Student: A current that pushes oxygen ions through a growing oxide should speed growth by the ionic share of that current. Why does the electronic share matter at all?

Lecturer: Because the oxide also has its own driving force, and that force needs an electronic return path. Let me fix the premises, then derive both the growth law and the thickness at which a reversed current stops growth.

The film is a flat oxide of thickness X on silicon. Position x runs from the silicon, x = 0, to the outer surface, x = X. A thin outer contact lets oxygen through. The premises are:

(a) The mobile charges are O²⁻ ions and electrons. Their conductivities σᵢ = tᵢσ and σₑ = tₑσ are positive constants, with tᵢ + tₑ = 1. Each species is driven by the gradient of its own electrochemical potential.
(b) At each instant the ionic and electronic current densities, jᵢ and jₑ, are uniform across the film.
(c) O + 2e⁻ ⇌ O²⁻ is in local equilibrium throughout the film. The reactions at both surfaces are in equilibrium too, can run either way, and cost no voltage. Contacts have no resistance.
(d) Temperature and oxidant supply are fixed, and new oxide forms at the silicon.

Current is positive from silicon towards the outer surface. O²⁻ ions moving inward carry positive current, so positive j assists growth.

Student: Then write the two currents. I want to see where the signs come from.

Lecturer: Let ηₑ and ηᵢ be the electrochemical potentials per electron and per ion, and let e be the positive elementary charge. Each particle flux is −(conductivity/charge²) × dη/dx. Multiplying by the charges −e and −2e gives

jₑ = (σₑ/e) dηₑ/dx,
jᵢ = (σᵢ/2e) dηᵢ/dx.

Local equilibrium gives ηᵢ = μ + 2ηₑ, where μ is the chemical potential of neutral oxygen atoms. Hence

jᵢ = σᵢ d/dx (μ/2e + ηₑ/e).

Now define two voltages:

E = [μ(X) − μ(0)]/2e,
V = [ηₑ(X) − ηₑ(0)]/e.

Student: You call E the reaction emf. Why is a difference in oxygen potential the emf of oxidation?

Lecturer: Take the reaction ½Si + O → ½SiO₂, with O at the outer potential μ(X). Equilibrium at the silicon gives μ(0) = ½μ(SiO₂) − ½μ(Si). The reaction's Gibbs energy per oxygen atom is therefore μ(0) − μ(X) = −2eE. Two elementary charges pass per atom, so E is the emf. It is positive when oxidation is favoured, and premise (d) keeps it constant.

V is the voltage of the silicon terminal relative to the outer terminal, because a higher electron energy outside means a lower electrical potential there.

The currents are uniform and the conductivities constant, so integrating from 0 to X gives

jᵢX = tᵢσ(E + V),   (1)
jₑX = tₑσV.   (2)

Student: But the supply fixes the total current j, not V.

Lecturer: So we eliminate V. Add (1) and (2), using j = jᵢ + jₑ and tᵢ + tₑ = 1:

jX = σ(tᵢE + V), hence V = jX/σ − tᵢE.   (3)

Put this into (1). Since E − tᵢE = tₑE,

jᵢ = (tᵢσ/X)(tₑE + jX/σ) = tᵢ(j + σtₑE/X).   (4)

Your ionic share is the first term, tᵢj. The second survives at j = 0. There ions flow inward while an equal electron flow balances their charge. That is why the term contains the product tᵢtₑ.

Student: Now turn current into thickness. Is the charge e or 2e?

Lecturer: Let q be the magnitude of the charge per ion, here 2e, and W the oxide volume formed per ion. One SiO₂ unit takes two oxygen ions, so W is half the volume per SiO₂ unit. The number of ions arriving per area and time is jᵢ/q, and each adds volume W:

dX/dt = Wjᵢ/q = (Wtᵢ/q)(j + σtₑE/X).   (5)

For an assisting current, j > 0, define

Xc = σtₑE/j and k = Wtᵢj/q.

Then dX/dt = k(X + Xc)/X. Separating variables gives

X dX/(X + Xc) = k dt.

Student: The rate blows up at X = 0. Can you start there?

Lecturer: The integral can. Its integrand X/(X + Xc) tends to zero at X = 0. We extend the premises down to zero thickness and write X/(X + Xc) = 1 − Xc/(X + Xc). Integrating from X = 0 at t = 0,

X − Xc ln(1 + X/Xc) = Wtᵢjt/q.   (6)

The derivative of the left side is X/(X + Xc), positive for X > 0, so each time gives one thickness.

Student: If I switch the current off, Xc becomes infinite. Doesn't the formula collapse?

Lecturer: Take the limit. For small u, ln(1 + u) = u − u²/2 + terms of order u³. With u = X/Xc, the left side of (6) becomes X²/(2Xc) to leading order. Multiply by 2Xc and use jXc = σtₑE:

X² = 2Wtᵢtₑσ E t/q.   (7)

This is parabolic growth, and (5) with j = 0 integrates to the same law. In the other limit, X much larger than Xc, the rate k(1 + Xc/X) tends to k. Your ionic share then sets the rate.

Student: Now reverse the current. I expect growth to stop as soon as ions are pushed outward.

Lecturer: The emf still pushes them inward, and more strongly per unit length in a thin film. Set j = −|j| in (5):

dX/dt = (Wtᵢ/q)(σtₑE/X − |j|).

The bracket vanishes at

Xs = σtₑE/|j|.   (8)

Below Xs the film grows. Above Xs it shrinks, because premise (c) lets the reactions run backwards. Both sides lead towards Xs, so it is a stable thickness.

Student: Yet the supply still drives current at Xs. How can growth be zero?

Lecturer: Insert j = −|j| and X = Xs into (3):

V = −tₑE − tᵢE = −E.

By (1), the ionic current is then zero. By (2), jₑ = −σtₑE/Xs = −|j|. The electrons carry the whole current while the applied voltage balances the reaction emf.

Student: So does the film actually arrive at Xs?

Lecturer: Starting from zero, it approaches Xs without reaching it in finite time. Let k now stand for Wtᵢ|j|/q. The rate law is dX/dt = k(Xs − X)/X, and X/(Xs − X) = −1 + Xs/(Xs − X). Integration gives

−X − Xs ln(1 − X/Xs) = kt.   (9)

As X tends to Xs, the logarithm makes t grow without bound. Equation (9) is also what (6) becomes when j and Xc both change sign.

Student: Give me one case with numbers. Let the oxide be ion-dominated.

Lecturer: Take a model oxide on silicon at 800 °C with tₑ = 0.05, so tᵢ = 0.95. Its assumed parameters at that temperature are σ = 2 × 10⁻¹⁰ S/cm, E = 2 V and W = 0.02 nm³ per ion. Temperature enters through these values. Let the current density have magnitude 10⁻⁵ A/cm² and run for 3600 s from zero thickness.

The characteristic thickness is

σtₑE/|j| = 20 nm.

This is Xc for the assisting current and Xs for the reversed one. The rate constant is k = 0.00593 nm/s, so kt = 21.3 nm. Solving (6), (7) and (9) gives:

Assisting current: X = 44.9 nm
No current: X = 29.2 nm
Reversed current: X = 17.1 nm

The plot below shows the thickness against time in the three cases, for the same model oxide with tₑ = 0.05 and, where a current flows, |j| = 10⁻⁵ A/cm². The three curves start out close together, because the emf dominates in a thin film, and then separate. The reversed run levels off towards Xs = 20 nm, while the other two pass that thickness and keep growing.

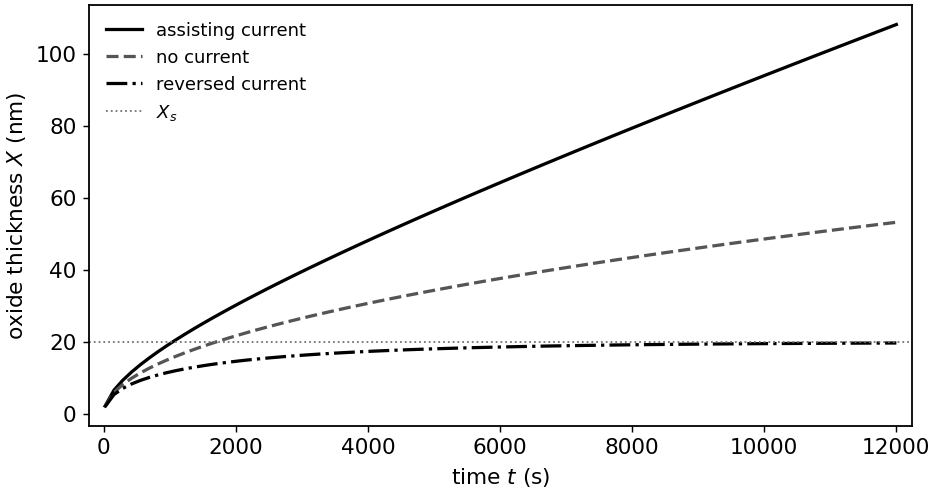

Student: The reversed run still grew an oxide. How long until it is nearly at the stop?

Lecturer: Put X = 0.99 Xs into (9). The time is 1.22 × 10⁴ s.

Student: And what voltage holds it there?

Lecturer: At the stop V = −E = −2.0 V. With no current, (3) gives V = −tᵢE = −1.9 V. The difference has magnitude tₑE = 0.10 V. With a small tₑ, the open-circuit voltage already cancels most of the emf, and the reversed current supplies the remaining part. For this model oxide, that part divided by the resistance times area, Xs/σ, is the current density that stops growth at Xs.